\section{Composition of maximum resistivity in a nickel germanosilicide}

\subsection{Model and conventions}

Consider a single-phase solid solution $\mathrm{NiSi}_{1-u}\mathrm{Ge}_{u}$, where $u$ is the fraction of group-IV sites occupied by germanium, $0\le u\le 1$. The end members are NiSi at $u=0$ and NiGe at $u=1$. The elementary charge is $e>0$, the resistivity $\rho$ is a scalar, and the temperature is fixed. The derivation rests on five premises.

\begin{enumerate}
\item Each group-IV site is occupied by Ge with probability $u$ and by Si with probability $1-u$, independently of all other sites. The density of these sites, $n_s$, does not depend on $u$.
\item The electrons of the average crystal form one degenerate, isotropic band with energy $E_k=\hbar^2k^2/(2m)$ and two spin states. The mass $m$ and the electron density $n$ do not depend on $u$. For the scattering matrix elements the states are plane waves normalized in a volume $V$.
\item Replacing Si by Ge at a site $\mathbf R_j$ changes the potential by $w_0\,\delta(\mathbf r-\mathbf R_j)$, where $w_0\neq 0$ is a real constant with the dimension of energy times volume. Scattering by the disorder is elastic, conserves spin, and is treated to second order in $w_0$ by Fermi's golden rule, averaged over the site occupations.
\item All other scattering is described by a relaxation rate that interpolates linearly between the end members,
\begin{equation}
\frac{1}{\tau_b(u)}=\frac{1-u}{\tau_{\mathrm{NiSi}}}+\frac{u}{\tau_{\mathrm{NiGe}}} .
\label{eq:background}
\end{equation}
\item The collision terms of the background and of the disorder add in the Boltzmann equation, which is solved to first order in the electric field.
\end{enumerate}

\subsection{Scattering by random site occupation}

Let $c_j=1$ if site $j$ holds Ge and $c_j=0$ if it holds Si. The average of $c_j$ is $u$. The average potential belongs to the average crystal, so the electrons are scattered by the deviation
\begin{equation}
\delta U(\mathbf r)=w_0\sum_j (c_j-u)\,\delta(\mathbf r-\mathbf R_j).
\end{equation}
Between plane waves $\mathbf k$ and $\mathbf k'$, with $\mathbf q=\mathbf k'-\mathbf k$, its matrix element is
\begin{equation}
M_{\mathbf k'\mathbf k}=\frac{w_0}{V}\sum_j (c_j-u)\,e^{-i\mathbf q\cdot\mathbf R_j}.
\end{equation}
The squared modulus contains the products $(c_j-u)(c_l-u)$. For $j\neq l$ the occupations are independent, and the average of the product is the product of two vanishing averages. For $j=l$ the two possible occupations give
\begin{equation}
\langle (c_j-u)^2\rangle=(1-u)(0-u)^2+u(1-u)^2=u(1-u).
\label{eq:variance}
\end{equation}
The phase factors cancel in the terms with $j=l$. Since there are $n_sV$ sites,
\begin{equation}
\langle |M_{\mathbf k'\mathbf k}|^2\rangle=\frac{n_s w_0^2}{V}\,u(1-u).
\label{eq:matrix}
\end{equation}
This average does not depend on the directions of $\mathbf k$ and $\mathbf k'$.

The golden rule gives the transition rate
\begin{equation}
W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\,\langle |M_{\mathbf k'\mathbf k}|^2\rangle\,\delta(E_{k'}-E_k).
\end{equation}
In a weak field the distribution function is $f_0+\delta f$, where $f_0$ is the equilibrium distribution and $\delta f_{\mathbf k}$ is a function of energy times the component of $\mathbf k$ along the field. Because $W_{\mathbf k'\mathbf k}=W_{\mathbf k\mathbf k'}$, the collision term of the disorder is
\begin{equation}
\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\left(\delta f_{\mathbf k'}-\delta f_{\mathbf k}\right)
=-\delta f_{\mathbf k}\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}
\equiv-\frac{\delta f_{\mathbf k}}{\tau_d}.
\end{equation}
The first term vanishes because the rate is independent of the direction of $\mathbf k'$, while $\delta f_{\mathbf k'}$ is odd in $\mathbf k'$.

The remaining sum counts final states of one spin. Up to wave number $k$ there are $k^3/(6\pi^2)$ such states per volume. Differentiation with respect to energy gives, at the Fermi energy $E_F$ with Fermi wave number $k_F$,
\begin{equation}
g=\frac{k_F^2}{2\pi^2}\left(\frac{dE}{dk}\right)^{-1}_{k_F}=\frac{m k_F}{2\pi^2\hbar^2}.
\label{eq:dos}
\end{equation}
Hence
\begin{equation}
\frac{1}{\tau_d}=\frac{2\pi}{\hbar}\,n_s w_0^2\,g\,u(1-u)
=\frac{m k_F n_s w_0^2}{\pi\hbar^3}\,u(1-u).
\label{eq:taud}
\end{equation}

\subsection{From scattering rates to resistivity}

By the fifth premise the total relaxation rate is $1/\tau=1/\tau_b+1/\tau_d$. In a field $\mathbf E$ the wave vector obeys $\hbar\dot{\mathbf k}=-e\mathbf E$, and the stationary Boltzmann equation to first order reads
\begin{equation}
-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_{\mathbf k}f_0=-\frac{\delta f}{\tau}.
\end{equation}
With the velocity $\mathbf v=\hbar\mathbf k/m$ and $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial E$, this gives $\delta f=e\tau\,(\mathbf E\cdot\mathbf v)\,\partial f_0/\partial E$. The current density is
\begin{equation}
\mathbf j=-2e\int\frac{d^3k}{(2\pi)^3}\,\mathbf v\,\delta f .
\end{equation}
For a degenerate band $-\partial f_0/\partial E$ is taken as a delta function at $E_F$. The average of $\mathbf v(\mathbf v\cdot\mathbf E)$ over directions is $v^2\mathbf E/3$, so that
\begin{equation}
\mathbf j=e^2\tau\,\frac{2g v_F^2}{3}\,\mathbf E=\frac{n e^2\tau}{m}\,\mathbf E,
\qquad v_F=\frac{\hbar k_F}{m},\qquad n=\frac{k_F^3}{3\pi^2}.
\label{eq:drude}
\end{equation}
The second equality follows by inserting Eq.~\eqref{eq:dos}. The resistivity is therefore
\begin{equation}
\rho=\frac{m}{ne^2}\left(\frac{1}{\tau_b}+\frac{1}{\tau_d}\right).
\end{equation}
Define $\rho_{\mathrm{NiSi}}=m/(ne^2\tau_{\mathrm{NiSi}})$ and $\rho_{\mathrm{NiGe}}=m/(ne^2\tau_{\mathrm{NiGe}})$. These are the resistivities of the end members, because $1/\tau_d$ vanishes at $u=0$ and $u=1$. Equations~\eqref{eq:background} and \eqref{eq:taud} then yield
\begin{equation}
\rho(u)=(1-u)\rho_{\mathrm{NiSi}}+u\rho_{\mathrm{NiGe}}+C\,u(1-u),
\label{eq:rho}
\end{equation}
with
\begin{equation}
C=\frac{m}{ne^2}\,\frac{m k_F n_s w_0^2}{\pi\hbar^3}
=\frac{3\pi m^2 n_s w_0^2}{\hbar^3e^2k_F^2}>0 .
\label{eq:C}
\end{equation}
The coefficient $C$ is independent of $u$ because every quantity in Eq.~\eqref{eq:C} is. Its sign does not depend on the sign of $w_0$.

\subsection{Position of the maximum}

Let
\begin{equation}
\Delta=\rho_{\mathrm{NiGe}}-\rho_{\mathrm{NiSi}} .
\end{equation}
Collecting powers of $u$ in Eq.~\eqref{eq:rho} gives
\begin{equation}
\rho(u)=\rho_{\mathrm{NiSi}}+(C+\Delta)u-Cu^2 .
\end{equation}
The first two derivatives are
\begin{equation}
\rho'(u)=\Delta+C(1-2u),\qquad \rho''(u)=-2C<0 .
\label{eq:slope}
\end{equation}
The slope has one zero on the real line,
\begin{equation}
\boxed{\;u^*=\frac12+\frac{\rho_{\mathrm{NiGe}}-\rho_{\mathrm{NiSi}}}{2C}\;}
\label{eq:ustar}
\end{equation}
and completing the square shows what happens on either side of it:
\begin{equation}
\rho(u)=\rho_{\mathrm{NiSi}}+\frac{(C+\Delta)^2}{4C}-C(u-u^*)^2 .
\label{eq:square}
\end{equation}
The last term is negative for every $u\neq u^*$. If $u^*$ lies in the interval $0<u<1$, it is therefore the unique composition of highest resistivity.

The condition for an interior maximum follows from Eq.~\eqref{eq:ustar}. The inequality $u^*>0$ is equivalent to $\Delta>-C$, and $u^*<1$ is equivalent to $\Delta<C$. Together they give
\begin{equation}
\boxed{\;|\rho_{\mathrm{NiGe}}-\rho_{\mathrm{NiSi}}|<C\;}
\label{eq:condition}
\end{equation}
as a necessary and sufficient condition. In the remaining cases the maximum sits at an end member:
\begin{itemize}
\item If $\Delta\ge C$, then $u^*\ge1$. The slope is positive for $0\le u<1$, and the highest resistivity is that of NiGe.
\item If $\Delta\le -C$, then $u^*\le0$. The slope is negative for $0<u\le1$, and the highest resistivity is that of NiSi.
\end{itemize}

The slopes at the two ends express the same condition. They are $\rho'(0)=C+\Delta$ and $\rho'(1)=\Delta-C$. An interior maximum requires the resistivity to rise on leaving NiSi and to fall on reaching NiGe, which means $C+\Delta>0$ and $\Delta-C<0$.

In what follows, disorder is called strong if $C>|\Delta|$. The term compares two resistivities; the second-order treatment of each scatterer remains a premise. By Eq.~\eqref{eq:C}, strong disorder in this sense means
\begin{equation}
w_0^2>\frac{\hbar^3e^2k_F^2}{3\pi m^2 n_s}\,|\Delta| .
\end{equation}

\subsection{Height of the maximum and range of excess resistivity}

For strong disorder, setting $u=u^*$ in Eq.~\eqref{eq:square} gives the peak resistivity
\begin{equation}
\rho^*=\rho_{\mathrm{NiSi}}+\frac{(C+\Delta)^2}{4C}.
\label{eq:peak}
\end{equation}
Subtracting $\rho_{\mathrm{NiGe}}=\rho_{\mathrm{NiSi}}+\Delta$ and using $(C+\Delta)^2-4C\Delta=(C-\Delta)^2$ gives
\begin{equation}
\rho^*-\rho_{\mathrm{NiGe}}=\frac{(C-\Delta)^2}{4C}.
\end{equation}
The excess over the more resistive end member is the smaller of the two differences. For either sign of $\Delta$ it is
\begin{equation}
\rho^*-\max(\rho_{\mathrm{NiSi}},\rho_{\mathrm{NiGe}})=\frac{(C-|\Delta|)^2}{4C}.
\label{eq:excess}
\end{equation}
It tends to zero as $|\Delta|$ approaches $C$, while $u^*$ moves to the more resistive end member.

The compositions that are more resistive than both end members follow from the factorizations
\begin{align}
\rho(u)-\rho_{\mathrm{NiGe}}&=(1-u)(Cu-\Delta),\label{eq:factorGe}\\
\rho(u)-\rho_{\mathrm{NiSi}}&=u\,[\,\Delta+C(1-u)\,].\label{eq:factorSi}
\end{align}
For $0\le\Delta<C$, NiGe is at least as resistive as NiSi, and Eq.~\eqref{eq:factorGe} gives the range $\Delta/C<u<1$. For $-C<\Delta<0$, NiSi is the more resistive end member, and Eq.~\eqref{eq:factorSi} gives $0<u<1+\Delta/C$. In both cases the midpoint of the range is $(1+\Delta/C)/2=u^*$. The maximum thus lies at the center of the range in which alloying raises the resistivity above that of both end members.

\subsection{Numerical illustration: strong disorder}

Take a model germanosilicide with $C=40\ \mu\Omega\,\mathrm{cm}$. The end-member resistivities are assumed parameters of the model, $\rho_{\mathrm{NiSi}}=15\ \mu\Omega\,\mathrm{cm}$ and $\rho_{\mathrm{NiGe}}=25\ \mu\Omega\,\mathrm{cm}$. Their difference is $\Delta=10\ \mu\Omega\,\mathrm{cm}$. It is positive and smaller than $C$, so condition~\eqref{eq:condition} is met and the maximum is interior. Equation~\eqref{eq:ustar} places it at
\begin{equation}
u^*=0.625,
\end{equation}
on the germanium-rich side of the midpoint.

At this composition the linear background contributes $21.25\ \mu\Omega\,\mathrm{cm}$ and the disorder term $Cu^*(1-u^*)$ contributes $9.375\ \mu\Omega\,\mathrm{cm}$. Their sum is the peak resistivity of Eq.~\eqref{eq:peak},
\begin{equation}
\rho^*=30.625\ \mu\Omega\,\mathrm{cm}.
\end{equation}
This exceeds the resistivity of the model's NiGe end member by $5.625\ \mu\Omega\,\mathrm{cm}$, in agreement with Eq.~\eqref{eq:excess}. The alloy is more resistive than both end members for $0.25<u<1$, and $u^*$ is the midpoint of this range. These values are results of the model with the stated parameters.

The maximum of $\rho(u)$ moves toward NiGe as $C$ falls from $40$ to $20\ \mu\Omega\,\mathrm{cm}$, and it reaches that end member at $C=\Delta=10\ \mu\Omega\,\mathrm{cm}$. The curves show Eq.~\eqref{eq:rho} for these three values of $C$, with $\rho_{\mathrm{NiSi}}=15\ \mu\Omega\,\mathrm{cm}$ and $\rho_{\mathrm{NiGe}}=25\ \mu\Omega\,\mathrm{cm}$ held fixed. Where a curve lies above the horizontal line, the alloy is more resistive than both end members.

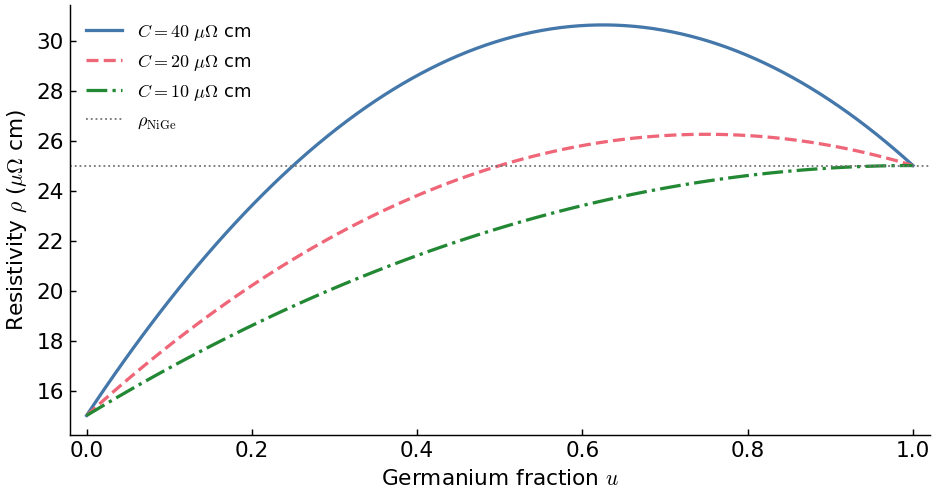

